Appendix: Depth increment in point-projection atom-probe reconstruction

Conventions. The specimen apex is a spherical cap of radius R, and θ is the polar angle of a surface atom, measured at the centre of the sphere from the specimen axis. The detector is flat and normal to the axis, at the flight length L from the apex. V is the voltage between specimen and counter electrode, and F is the magnitude of the apex field; both are positive. Depth z is counted positive into the specimen. Every detected ion stands for one atom of volume Ω, and η is the fraction of the atoms evaporated within the field of view that are detected.

Problem 1. Magnification

Ions reach the detector as if they had left the surface on straight rays from a projection point P. This point lies on the axis, a distance mR behind the centre of the sphere, with 0 ≤ m < 1. Find the magnification near the axis.

Solution. An atom at angle θ lies R sin θ from the axis and R(m + cos θ) in front of P. Its ray therefore has the slope

t = sin θ / (m + cos θ).

The point P is (1 + m)R behind the apex, so the detector is L + (1 + m)R in front of P. The ion strikes it at the distance

D = [L + (1 + m)R] sin θ / (m + cos θ)

from the axis. Define the image compression factor ξ = 1 + m. For θ → 0 the slope tends to θ/ξ, and the arc from the apex to the atom is Rθ. Hence

M = lim D/(Rθ) = (L + ξR)/(ξR) = 1 + L/(ξR).

The ratio of the first term to the second is ξR/L. Under the premise ξR ≪ L,

M = L/(ξR).

Problem 2. Radius and field of view from the voltage

The voltage is raised during the analysis so that atoms evaporate at a constant apex field F. Express the radius, and the specimen area imaged on a detector of area A, through V.

Solution. For a fixed electrode shape the electrostatic field is proportional to V and, when all lengths are scaled together, inversely proportional to R. This gives

F = V/(kR), hence R = V/(kF),

where the dimensionless field factor k depends on the shape. The reconstruction takes k as constant.

At small angles D = M Rθ, and the azimuth of the atom is preserved. The image is then a uniform enlargement of a flat patch by the factor M, and areas grow by M². The imaged patch has the area

a = A/M² = A ξ²R²/L² = A ξ²V²/(k²F²L²).

Problem 3. The depth increment

Find the mean depth dz by which the reconstructed surface advances for each detected atom.

Solution. One detected atom represents on average 1/η evaporated atoms, which occupied the volume Ω/η. In the small-angle, flat-area approximation this volume is a slab of area a and thickness dz:

a dz = Ω/η.

Inserting a from Problem 2 gives

dz = Ω L² k² F² / (η A ξ² V²).

The increment falls as 1/V², because the imaged patch grows as R².

The parameters k and ξ act on depth and width in opposite ways. A hit at distance D from the detector axis is placed at the lateral distance D/M = DξV/(kFL). If k is multiplied by c, lateral lengths are multiplied by 1/c and depths by c². The product a dz stays at Ω/η, so the reconstructed volume per detected atom does not depend on k, F or ξ. A known length along the axis can therefore fix the ratio k/ξ once F, Ω and η are given, whereas the total volume cannot.

Problem 4. Cost of the flat-area approximation

Let the detector be a disc of radius ρ centred on the axis, and let t = ρ/L, again with ξR ≪ L. The cap recedes along the axis by dz without changing its radius. By what factor q does the increment for the curved cap differ from that of Problem 3?

Solution. Let θₘ be the angle of the atom imaged at the detector edge, and write u = m + cos θₘ. Then sin θₘ = tu, and sin²θₘ + cos²θₘ = 1 becomes

(1 + t²)u² − 2mu + m² − 1 = 0.

The product of the roots is negative for m < 1. The atom lies in front of P, so u is the positive root:

u = [m + √(1 + (1 − m²)t²)] / (1 + t²).

A surface element at angle θ recedes by dz cos θ along its normal. For θₘ ≤ 90° the volume removed within the field of view is

dz ∫₀^θₘ 2πR² sin θ cos θ dθ = πR² sin²θₘ dz.

The flat patch has the area πξ²R²t² in place of πR² sin²θₘ. At equal removed volume Ω/η the increments are in the inverse ratio of these areas:

q = ξ²t²/sin²θₘ = ξ²/u² = ξ²(1 + t²)² / [m + √(1 + (1 − m²)t²)]².

Expansion in t gives

q = 1 + ξt² + O(t⁴).

The flat-area increment is thus the limit t → 0, and to leading order it falls short by the fraction ξt².

Problem 5. Depth after many atoms

The cap sits tangentially on a conical shank of half-angle α, so the tip blunts as it is consumed. Starting from radius R₀, find the depth z after N detected atoms, with the increment of Problem 3 and with N treated as a continuous variable.

Solution. The centre of a sphere tangent to the cone is R/sin α from the cone's vertex. The apex is nearer to the vertex by R, at the distance R(1 − sin α)/sin α. When the apex recedes by z, this distance grows by z, so

R = R₀ + sz, with s = sin α/(1 − sin α).

During a step the centre recedes by dz + dR while the radius grows by dR. The normal recession at angle θ is (dz + dR) cos θ − dR, which tends to dz for θ → 0. The slab of Problem 3 therefore applies at each radius:

dz/dN = G/R², with G = ΩL²/(ηAξ²).

Separating the variables,

∫₀^z (R₀ + sz′)² dz′ = [(R₀ + sz)³ − R₀³]/(3s) = GN,

and therefore

z = [(R₀³ + 3sGN)^(1/3) − R₀]/s.

The voltage at this depth follows from V = kF(R₀ + sz). For s → 0 the depth becomes GN/R₀², which is N times the initial increment.

Problem 6. A tungsten tip at 10 kV

A model tungsten tip is analysed at V = 10 kV with L = 90 mm and a detector disc of radius ρ = 30 mm. The assumed parameters are F = 50 V/nm, k = 4, ξ = 1.5, Ω = 0.016 nm³, η = 0.5 and, for the shank, sin α = 0.1. Find the increment per detected atom, the effect of the cap's curvature, and the depth after 5 × 10⁶ detected atoms.

Solution. The radius is

R = V/(kF) = 50 nm,

and the magnification is

M = L/(ξR) = 1.20 × 10⁶.

The term dropped in Problem 1 has the relative size ξR/L = 8.3 × 10⁻⁷, which confirms the premise ξR ≪ L.

The detector area is A = πρ² = 2830 mm², and the flat patch imaged on it has the area a = A/M² = 1960 nm². The increment is

dz = ΩL²k²F²/(ηAξ²V²) = 1.63 × 10⁻⁵ nm per detected atom.

One nanometre of depth thus corresponds to 6.14 × 10⁴ detected atoms at this voltage.

For the curvature, m = ξ − 1 = 0.500 and t = ρ/L = 0.333. The edge of the field of view lies at θₘ = 27.5°, and Problem 4 gives q = 1.170. The leading-order expression 1 + ξt² gives 1.167. For a rigidly receding cap the increment becomes q dz = 1.91 × 10⁻⁵ nm, so the flat-area value is too small for this detector.

For the accumulated depth, s = 0.111. With the flat-area increment updated as the tip blunts, 5 × 10⁶ detected atoms give

z = 70.0 nm.

The radius has then grown to 57.8 nm and the voltage to 11.6 kV. Keeping the initial increment throughout would give N dz = 81.5 nm. This is larger, because it ignores the growth of the imaged patch.

The integration over the growing radius in Problem 5 gives the depth z plotted here against N, together with the line N dz for the initial increment. Both are for the model tip with the starting voltage 10 kV, L = 90 mm, ρ = 30 mm, sin α = 0.1 and the other parameters as above. The two curves leave the origin with the same slope, and the depth of the blunting tip then falls further and further below the straight line.

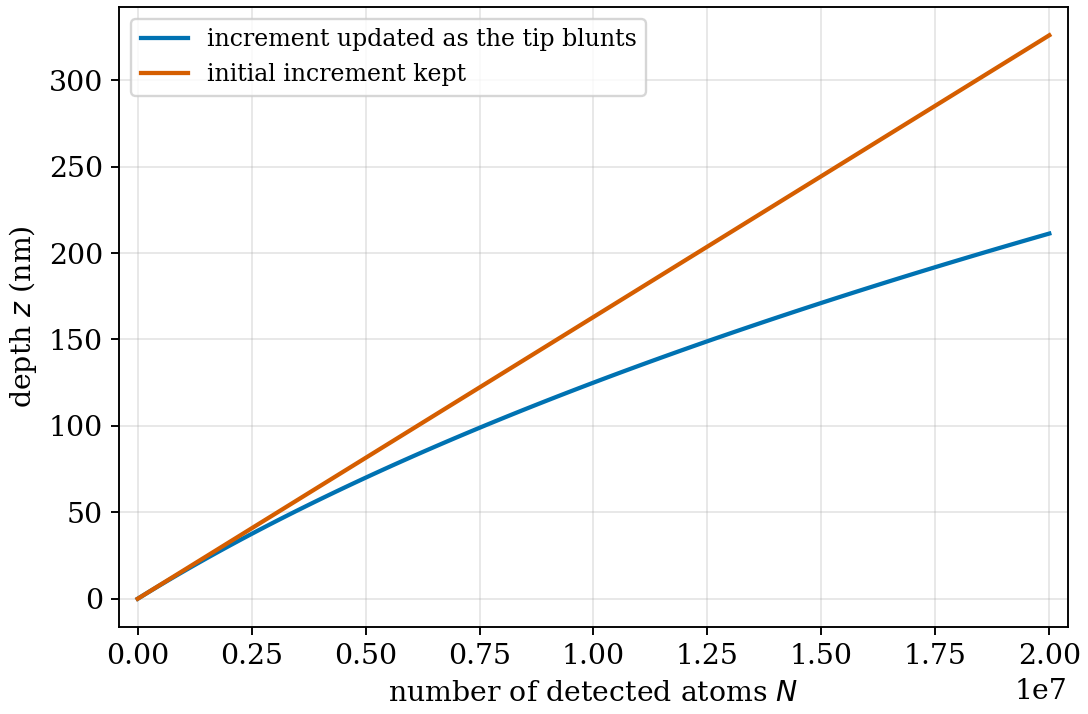

These values belong to the model tip with the assumed parameters. At fixed V, L and A, another choice of parameters rescales the flat-area increment by the factor Ωk²F²/(ηξ²) relative to its value here.